# Geometric phase in tunnelling among six orthorhombic wells

Six equivalent distortions of a tetrahedral centre are linked by tunnelling. The electronic state turns as the atoms move, and its signs decide the level pattern. This guide derives two triplets separated by $4t$. Cover the text below each **Predict** line until you have an answer.

## 1. Premises and conventions

The setting is a model of neutral substitutional gold, Au$^0$, in silicon. Its premises are these.

1. The undistorted site has symmetry $T_d$. One orbital triplet $T_2$ is active, with real orthonormal states $|x\rangle,|y\rangle,|z\rangle$ that transform like the coordinates. Spin-orbit coupling, magnetic fields and static strain are left out.
2. The potential-energy matrix is $U(Q)\,\mathbb 1+W(Q)$. The scalar $U$ is invariant under $T_d$. The traceless real matrix $W$ is linear in the $e$ and $t_2$ distortion coordinates $Q$: $e$ coordinates enter its diagonal, $t_2$ coordinates its off-diagonal elements.
3. $U$ is such that the lowest sheet has six equivalent minima of symmetry $C_{2v}$.
4. Each well contributes one vibronic state, and levels outside this six-state space are left out.

For a well that singles out the $xy$ plane, with $s=\pm1$,

$$W_{xy,s}=\begin{pmatrix}-a&-bs&0\\-bs&-a&0\\0&0&2a\end{pmatrix},\qquad b>0,\quad 3a+b>0 .$$

The other wells follow by cyclic exchange of $x,y,z$.

**Predict:** which electronic state is lowest in this well?

The vectors $(x+sy)/\sqrt2$, $(x-sy)/\sqrt2$ and $z$ are eigenvectors, with energies $-a-b$, $-a+b$ and $2a$. The two inequalities make the first one lowest. The six well states are therefore $n_i=a_i/\sqrt2$ with

$$\begin{aligned}a_1&=(0,1,1), & a_2&=(0,1,-1), & a_3&=(1,0,1),\\ a_4&=(-1,0,1), & a_5&=(1,1,0), & a_6&=(1,-1,0).\end{aligned}$$

The overall sign of each $n_i$ is a convention, fixed by this list.

## 2. Which wells are neighbours?

**Predict:** what values can $n_i\cdot n_j$ take for $i\neq j$?

Wells 1 and 2 share a plane, and $n_1\cdot n_2=0$. The same holds for the pairs 3, 4 and 5, 6. Call these pairs *opposite*. Two wells from different planes share one letter, so their overlap is $+\tfrac12$ or $-\tfrac12$. Call them *neighbours*.

Each well thus has one opposite and four neighbours. This is the connectivity of the vertices of an octahedron, with 12 edges and 8 triangular faces. Collect the signs in the matrix

$$A_{ij}=2\,n_i\cdot n_j\quad(i\ne j),\qquad A_{ii}=0,$$

$$A=\begin{pmatrix}0&0&1&1&1&-1\\0&0&-1&-1&1&-1\\1&-1&0&0&1&1\\1&-1&0&0&-1&-1\\1&1&1&-1&0&0\\-1&-1&1&-1&0&0\end{pmatrix}.$$

## 3. Are the signs a geometric phase?

The sign of one overlap can be reversed by reversing one $n_i$. The physical content lies in closed loops. Follow the lowest electronic state along straight segments in $Q$ space, keeping it real, normalised and continuous. For such a state $\langle n|dn\rangle=0$, so this is parallel transport.

Go from the well $(x+s_3y)/\sqrt2$ to the well $(y+s_1z)/\sqrt2$. With $0<\lambda<1$, the matrix on the segment is

$$W(\lambda)=(1-\lambda)W_{xy,s_3}+\lambda W_{yz,s_1}.$$

Its off-diagonal elements are $-b(1-\lambda)s_3$ between $x$ and $y$, $-b\lambda s_1$ between $y$ and $z$, and zero between $x$ and $z$.

**Predict:** can a change of basis signs make all off-diagonal elements non-positive?

Yes: use $s_3x$, $y$, $s_1z$. The elements become $-b(1-\lambda)$ and $-b\lambda$, and they connect all three basis states. The Perron–Frobenius theorem applies to a real symmetric matrix with non-positive off-diagonal elements and such connections. It states that the lowest eigenvector is non-degenerate and can be chosen with all components positive.

At the two ends, where Section 1 showed the lowest state to be non-degenerate, this vector becomes

$$\frac{s_3x+y}{\sqrt2}\;\longrightarrow\;\frac{y+s_1z}{\sqrt2}.$$

The overlap of these end states is $+\tfrac12$. Transport therefore carries $n_i$ into $A_{ij}n_j$. Cyclic exchange extends this to all neighbours.

Now take a triangular face formed by

$$\frac{y+s_1z}{\sqrt2},\qquad\frac{z+s_2x}{\sqrt2},\qquad\frac{x+s_3y}{\sqrt2}.$$

**Predict:** by what factor does the electronic state return after one circuit?

The three entries of $A$ are $s_1$, $s_2$ and $s_3$, so the factor is

$$A_{12'}A_{2'3'}A_{3'1}\big|_{\text{face}}=s_1s_2s_3 ,$$

where the subscripts here denote the successive corners of the face. A change of sign of any $n_i$ alters two factors and leaves the product unchanged. Of the eight faces, four give $+1$ and four give $-1$. The latter carry geometric phase $\pi$.

### What lies inside the loop?

At the centre of a face $W$ is the average of the three well matrices. The diagonal parts cancel, because each diagonal position receives $2a-a-a$. What remains has off-diagonal elements $-bs_1/3$, $-bs_2/3$ and $-bs_3/3$. Basis sign changes reduce it to one of two cases:

| Face product $s_1s_2s_3$ | Electronic energies in $W$ at the centre | Lowest level |
|---|---|---|
| $+1$ | $-2b/3,\;b/3,\;b/3$ | single |
| $-1$ | $-b/3,\;-b/3,\;2b/3$ | double |

The faces with phase $\pi$ have a degeneracy of the lowest sheet at their centre. To see that it is conical, take $s_1=s_2=s_3=-1$ and move a fraction $\mu$ of the way towards the well $(x-y)/\sqrt2$. The degenerate plane is spanned by $(1,-1,0)/\sqrt2$ and $(1,1,-2)/\sqrt6$. In these states $W_{xy,-}$ has diagonal elements $-a-b$ and $a+b/3$, and its element between them is zero. The splitting to first order in $\mu$ is

$$\mu\left(2a+\tfrac43 b\right),$$

which is positive because $3a+b>0$ and $b>0$. The sheets separate linearly in this direction, and threefold symmetry gives the same slope towards the other two wells. The splitting matrix in the degenerate plane is linear in the two displacements within the face; its threefold symmetry makes the splitting grow linearly in every direction of that plane. This is a conical intersection.

## 4. The vibronic matrix

Let $\Psi_i=|n_i\rangle\chi_i(Q)$. The vibrational functions $\chi_i$ are real, positive and normalised. Symmetry operations map them into one another, and $\chi_i$ is invariant under operations that keep well $i$ in place.

For an operation $g$ of $T_d$, write $gn_i=\eta_in_{gi}$ with $\eta_i=\pm1$. Then $g\Psi_i=\eta_i\Psi_{gi}$. Since the Hamiltonian $H$ commutes with $g$,

$$H_{gi,gj}=\eta_i\eta_jH_{ij},\qquad n_{gi}\cdot n_{gj}=\eta_i\eta_j\,n_i\cdot n_j .$$

The ratio $H_{ij}/A_{ij}$ is therefore unchanged when $g$ moves a neighbour pair.

**Predict:** how many independent neighbour elements remain?

One remains. Two neighbouring vectors span a plane normal to one of the four $\langle111\rangle$ axes. Each such plane contains three pairs, which the threefold rotations about its normal exchange. Operations of $T_d$ also exchange the four axes, so all 12 pairs are equivalent. Hence $H_{ij}=kA_{ij}$ for neighbours, with one real constant $k$. The same argument gives one vibrational overlap $\gamma=\langle\chi_i|\chi_j\rangle$ for all neighbours. It satisfies $0<\gamma<1$, since the functions are positive and distinct.

**Predict:** what is the element between opposite wells?

The mirror $x\leftrightarrow y$ leaves $\Psi_5$ unchanged and reverses $\Psi_6$. Therefore $H_{56}=-H_{56}=0$. The other opposite pairs follow by rotation. With $E_0=H_{ii}$, the Hamiltonian and overlap matrices are

$$\mathbf H=E_0\mathbb 1+kA,\qquad \mathbf S=\mathbb 1+\frac{\gamma}{2}A .$$

## 5. Eigenvalues without brute force

Put the six vectors $n_i$ as rows in a $6\times3$ matrix $N$. Then $A=2(NN^T-\mathbb 1)$.

**Predict:** what is the $3\times3$ matrix $N^TN$?

Each coordinate occurs in four vectors with squared component $\tfrac12$, which gives diagonal elements 2. In every product of two different coordinates, the two opposite wells cancel. So $N^TN=2\,\mathbb 1$. It follows that $(NN^T)^2=2NN^T$, and

$$A^2=4\left[(NN^T)^2-2NN^T+\mathbb 1\right]=4\,\mathbb 1 .$$

The eigenvalues of $A$ are thus $+2$ or $-2$. Its trace is zero, so each occurs three times.

Since $\mathbf H$ and $\mathbf S$ are both functions of $A$, an eigenvector with $A\mathbf c=\alpha\mathbf c$ has energy

$$E=\frac{E_0+k\alpha}{1+\gamma\alpha/2}.$$

Define $w=\gamma E_0/2-k$, so that the neighbour elements of $\mathbf H-E_0\mathbf S$ are $-wA_{ij}$. The sign $w>0$ is a further premise. Inserting $\alpha=2$ and $\alpha=-2$ gives

$$E_{+}=E_0-\frac{2w}{1+\gamma},\qquad E_{-}=E_0+\frac{2w}{1-\gamma}.$$

Here the subscript is the sign of $\alpha$. Add the two shifts to obtain the splitting:

$$\boxed{E_--E_+=\frac{4w}{1-\gamma^2}=4t,\qquad t=\frac{w}{1-\gamma^2}}$$

The mean energy is $\bar E=E_0+2\gamma t$. In the orthonormal well basis produced by $\mathbf S^{-1/2}$, the Hamiltonian is

$$H_{\rm orth}=\mathbf S^{-1/2}\mathbf H\,\mathbf S^{-1/2}=\bar E\,\mathbb 1-tA,$$

because this function of $A$ has the two eigenvalues just found. The levels lie at $\bar E-2t$ and $\bar E+2t$, including the effect of non-orthogonality.

## 6. Which triplet is which?

For any three-component vector $u$, the coefficients $c_i=n_i\cdot u$ form $Nu$. They satisfy $A(Nu)=2Nu$. An operation $g$ turns the corresponding vibronic state into the one built from $gu$. The lower triplet therefore transforms like $x,y,z$ and is $T_2$.

**Predict:** is the upper triplet another $T_2$?

Use characters. A well contributes when an operation keeps it in place, with sign $\eta_i$. For a twofold rotation about $z$, wells 5 and 6 each contribute $-1$. For the mirror $x\leftrightarrow y$, they contribute $+1$ and $-1$. Threefold and $S_4$ operations leave no well in place.

| | $E$ | $C_3$ | $C_2$ | $S_4$ | $\sigma_d$ |
|---|---|---|---|---|---|
| Six wells | 6 | 0 | $-2$ | 0 | 0 |
| Lower triplet $T_2$ | 3 | 0 | $-1$ | $-1$ | 1 |
| Remainder | 3 | 0 | $-1$ | 1 | $-1$ |

The remainder is $T_1$. The result is $T_2$ at $-2t$ and $T_1$ at $+2t$, measured from $\bar E$.

## 7. Remove the phase and compare

Consider a comparison model in the orthonormal basis. Replace $A$ by $B$, whose entries are $|A_{ij}|$, and keep $t$ and zero opposite coupling.

**Predict:** is the ground level still a triplet?

There are three kinds of eigenvector:

- Equal coefficients on all wells give $B=4$, once.
- Coefficients $(c,-c)$ on opposite wells cancel at every neighbour and give $B=0$, three times.
- Equal coefficients within each opposite pair, with total sum zero, give $B=-2$, twice.

The energies are $-4t$, $0$ and $+2t$, with degeneracies 1, 3 and 2. Setting all $\eta_i=1$ gives characters $(6,0,2,0,2)$, which decompose into $A_1+T_2+E$ in the same energy order. The first gap is again $4t$, but the ground degeneracy has changed from 3 to 1.

The phase also acts on motion. Since $A^2=4\,\mathbb 1$, the evolution over a time $\tau$ is

$$e^{-iH_{\rm orth}\tau/\hbar}=e^{-i\bar E\tau/\hbar}\left[\cos\frac{2t\tau}{\hbar}\,\mathbb 1+\frac i2A\sin\frac{2t\tau}{\hbar}\right].$$

**Predict:** starting in one orthonormal well state, when is the opposite one reached?

It is never reached in this model, because the opposite element of both $\mathbb 1$ and $A$ is zero. The four two-step routes contribute two products $+1$ and two products $-1$, which cancel. At

$$\tau_*=\frac{h}{8t}$$

the initial well state is empty and each neighbour has probability $\tfrac14$.

In the comparison model, the opposite amplitude, apart from a common phase, is

$$\frac{e^{4i\theta}}6-\frac12+\frac{e^{-2i\theta}}3,\qquad \theta=\frac{t\tau}{\hbar}.$$

At $\tau_*$, where $\theta=\pi/4$, it equals $-\tfrac23-\tfrac i3$. The probability is $\tfrac59$ instead of zero.

How does the geometric phase change the probability of finding the system in the opposite well? The plot follows this probability against $\theta$ for both models, starting in one orthonormal well state and with the same $t$. With the phase it stays at zero throughout; without the phase it is already large at $\tau_*$ and rises further before it falls.

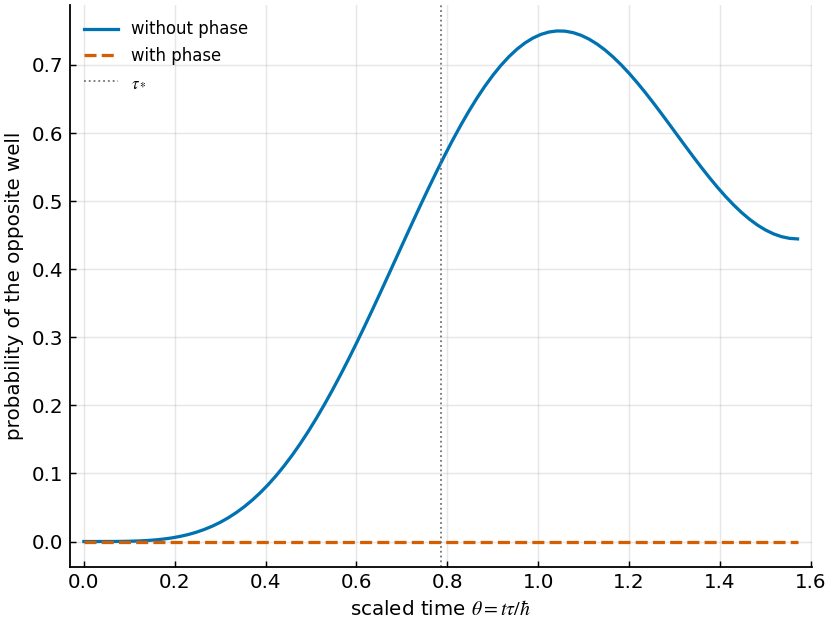

## 8. Numerical illustration: model Au$^0$ in silicon

Take the assumed parameters $w=0.05$ meV and $\gamma=0.2$, and a given temperature of 2 K. The numbers below belong to this six-state model.

**Predict:** does the overlap correction raise or lower $t$ relative to $w$?

The denominator $1-\gamma^2$ is smaller than one, so it raises $t$:

$$t=\frac{w}{1-\gamma^2}=0.0521\ \text{meV},\qquad 4t=0.208\ \text{meV}.$$

Relative to $E_0$, the $T_2$ level lies at −0.0833 meV and the $T_1$ level at 0.125 meV. The transition frequency is $4t/h=50.4$ GHz, and the initial well state first empties after $\tau_*=9.93$ ps.

In thermal equilibrium, the two triplets have equal degeneracy. The fraction in the lower triplet is

$$f=\frac1{1+e^{-4t/k_{\rm B}T}}=0.770.$$

For the comparison model without the geometric phase, the fraction in its ground singlet is

$$f_0=\frac1{1+3e^{-4t/k_{\rm B}T}+2e^{-6t/k_{\rm B}T}}=0.450.$$

With the same first gap of $4t$, the changed degeneracies reduce the ground-level population from 0.770 to 0.450.